Dear colleague,

In Landau theory the susceptibility peak of your uniaxial ferroelectric moves with field, while the isothermal entropy change peaks at Tc.

Scaling. Let t = (T − Tc)/Tc, and let h > 0 be the field conjugate to the order parameter. Assume a singular free energy h^((2−α)/(βδ)) G(u), with u = t/h^(1/(βδ)), 2 − α = β(δ + 1) and γ = β(δ − 1). Two field derivatives give the susceptibility χ = h^(1/δ−1) X(u). If X peaks at some u ≠ 0, the maxima of χ(T) follow

t_m ∝ h^(1/(βδ)), χ_m ∝ h^(1/δ−1).

For α < 1 and G′(0) ≠ 0, one temperature derivative gives the entropy change at Tc:

|ΔS| ∝ hⁿ, n = (1 − α)/(βδ) = 1 + (β − 1)/(β + γ).

Classical exponents (α = 0, β = 1/2, γ = 1, δ = 3) make these three powers 2/3, −2/3 and 2/3.

Dimensions. Take a uniform equilibrium polarisation P and internal field E along the polar axis, with free energy per volume

g = g₀(T) + aτP²/2 + bP⁴/4 − EP,

where τ = T − Tc and a, b are positive constants. Then E = aτP + bP³, S = −g₀′ − aP²/2 and χ = ∂P/∂E = 1/(aτ + 3bP²). Balancing terms gives the scales

P_E = (E/b)^(1/3), τ_E = bP_E²/a.

With p = P/P_E > 0 and x = τ/τ_E, the equation of state becomes p³ + xp = 1.

Ridge. Eliminating x gives 1/χ = aτ_E(1/p + 2p²), least at p³ = 1/4. Hence

τ_m = 3τ_E/4^(2/3) ∝ E^(2/3), χ_m = 1/(2aτ_m) ∝ E^(−2/3).

Entropy. At zero field P² = −aτ/b below Tc and vanishes above. Thus ΔS = −aP_E²s/2, with s = p² for x ≥ 0 and s = p² + x = 1/p for x < 0. Since p falls as x rises, s peaks at Tc. Expanding the cubic about its dominant terms gives

x ≫ 1: s ≈ x⁻²(1 − 2x⁻³), so |ΔS| ∝ E²;
0 ≤ x ≪ 1: s ≈ 1 − 2x/3, so |ΔS| ∝ E^(2/3);
0 ≤ −x ≪ 1: s ≈ 1 − |x|/3, likewise;
−x ≫ 1: s ≈ |x|^(−1/2)(1 − |x|^(−3/2)/2), so |ΔS| ∝ E.

The leading terms cross at |x| = 1, that is, at E* = (a|τ|)^(3/2)/b^(1/2).

This crossover shows in the plot of |ΔS| against E, drawn from the full cubic at Tc and at τ = ±5 K, with the a and b assumed below for a model oxide. Well below E* = 3.54 kV/cm, |ΔS| grows as E² above Tc and as E below Tc. Well beyond E*, both curves approach from below the E^(2/3) line that holds at Tc.

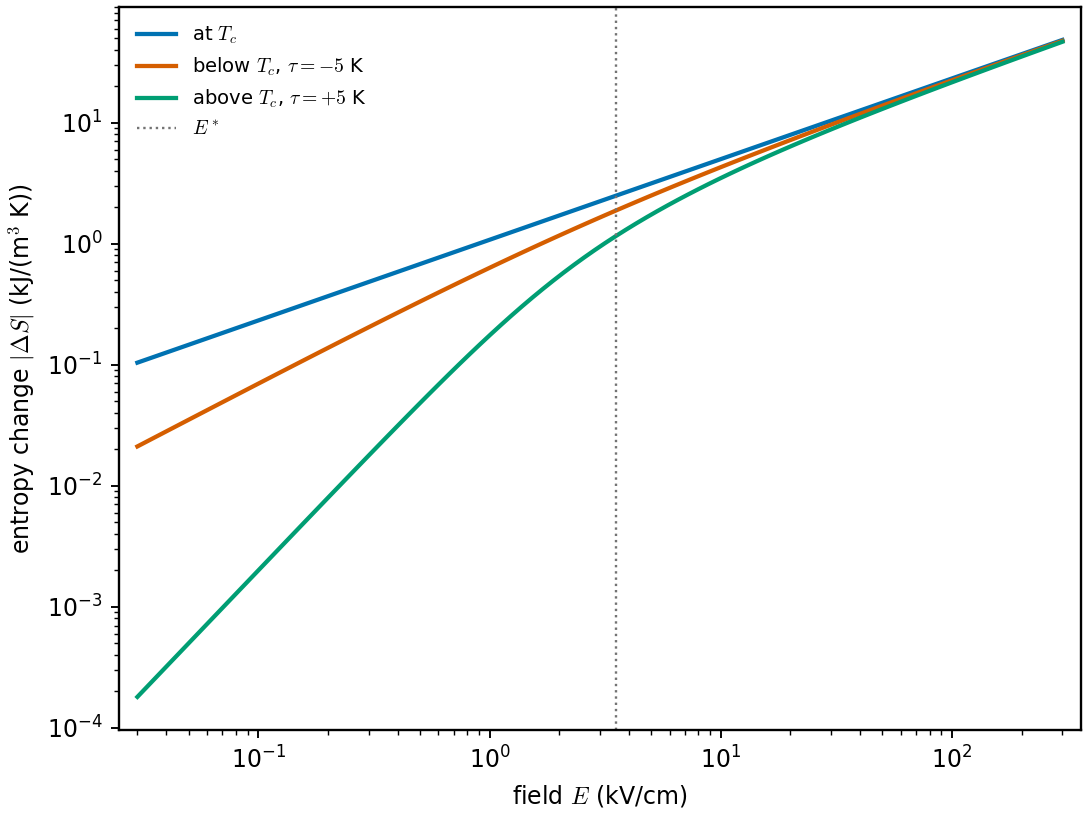

Warming. Apply the field reversibly and adiabatically, starting at Tc. A constant background heat capacity C₀ per volume gives C₀ ln(1 + ΔT/Tc) = aP²/2. To first order in ΔT/Tc, the equation of state becomes E = b(1 + r)P³, with r = a²Tc/(2bC₀), so

ΔT = rτ_E/(1 + r)^(2/3).

This approaches rτ_E(1 − 2r/3) for r ≪ 1 and r^(1/3)τ_E(1 − 2/(3r)) for r ≫ 1, crossing over at r = 1.

Strong fields. Adding cP⁶/6 to g, with constant c > 0, gives p³ + wp⁵ = 1 at Tc, where w = (E/E₆)^(2/3) and E₆ = b^(5/2)/c^(3/2). Then

w ≪ 1: s ≈ 1 − 2w/3;
w ≫ 1: s ≈ w^(−2/5)(1 − (2/5)w^(−3/5)).

So n crosses from 2/3 to 2/5 around E₆.

Numbers. For a model ferroelectric oxide capacitor, assume Tc = 400 K, a = 10⁶ V m/(C K), b = 10⁹ V m⁵/C³, C₀ = 3 × 10⁶ J/(m³ K) and c = 0. The last two columns refer to Tc.

E (kV/cm) | τ_m (K) | χ_m/ε₀ | −ΔS (kJ/(m³ K)) | ΔT (K)
1 | 2.56 | 2.20 × 10⁴ | 1.08 | 0.138
10 | 11.9 | 4740 | 5 | 0.639
100 | 55.3 | 1020 | 23.2 | 2.96

Here r = 0.0667, and at |τ| = 5 K you cross E* at 3.54 kV/cm. In the last row, keeping the logarithm raises ΔT by 0.36%. An assumed c = 2 × 10⁹ V m⁹/C⁵ puts E₆ at 3540 kV/cm and lowers that row's |ΔS| by 5.5%.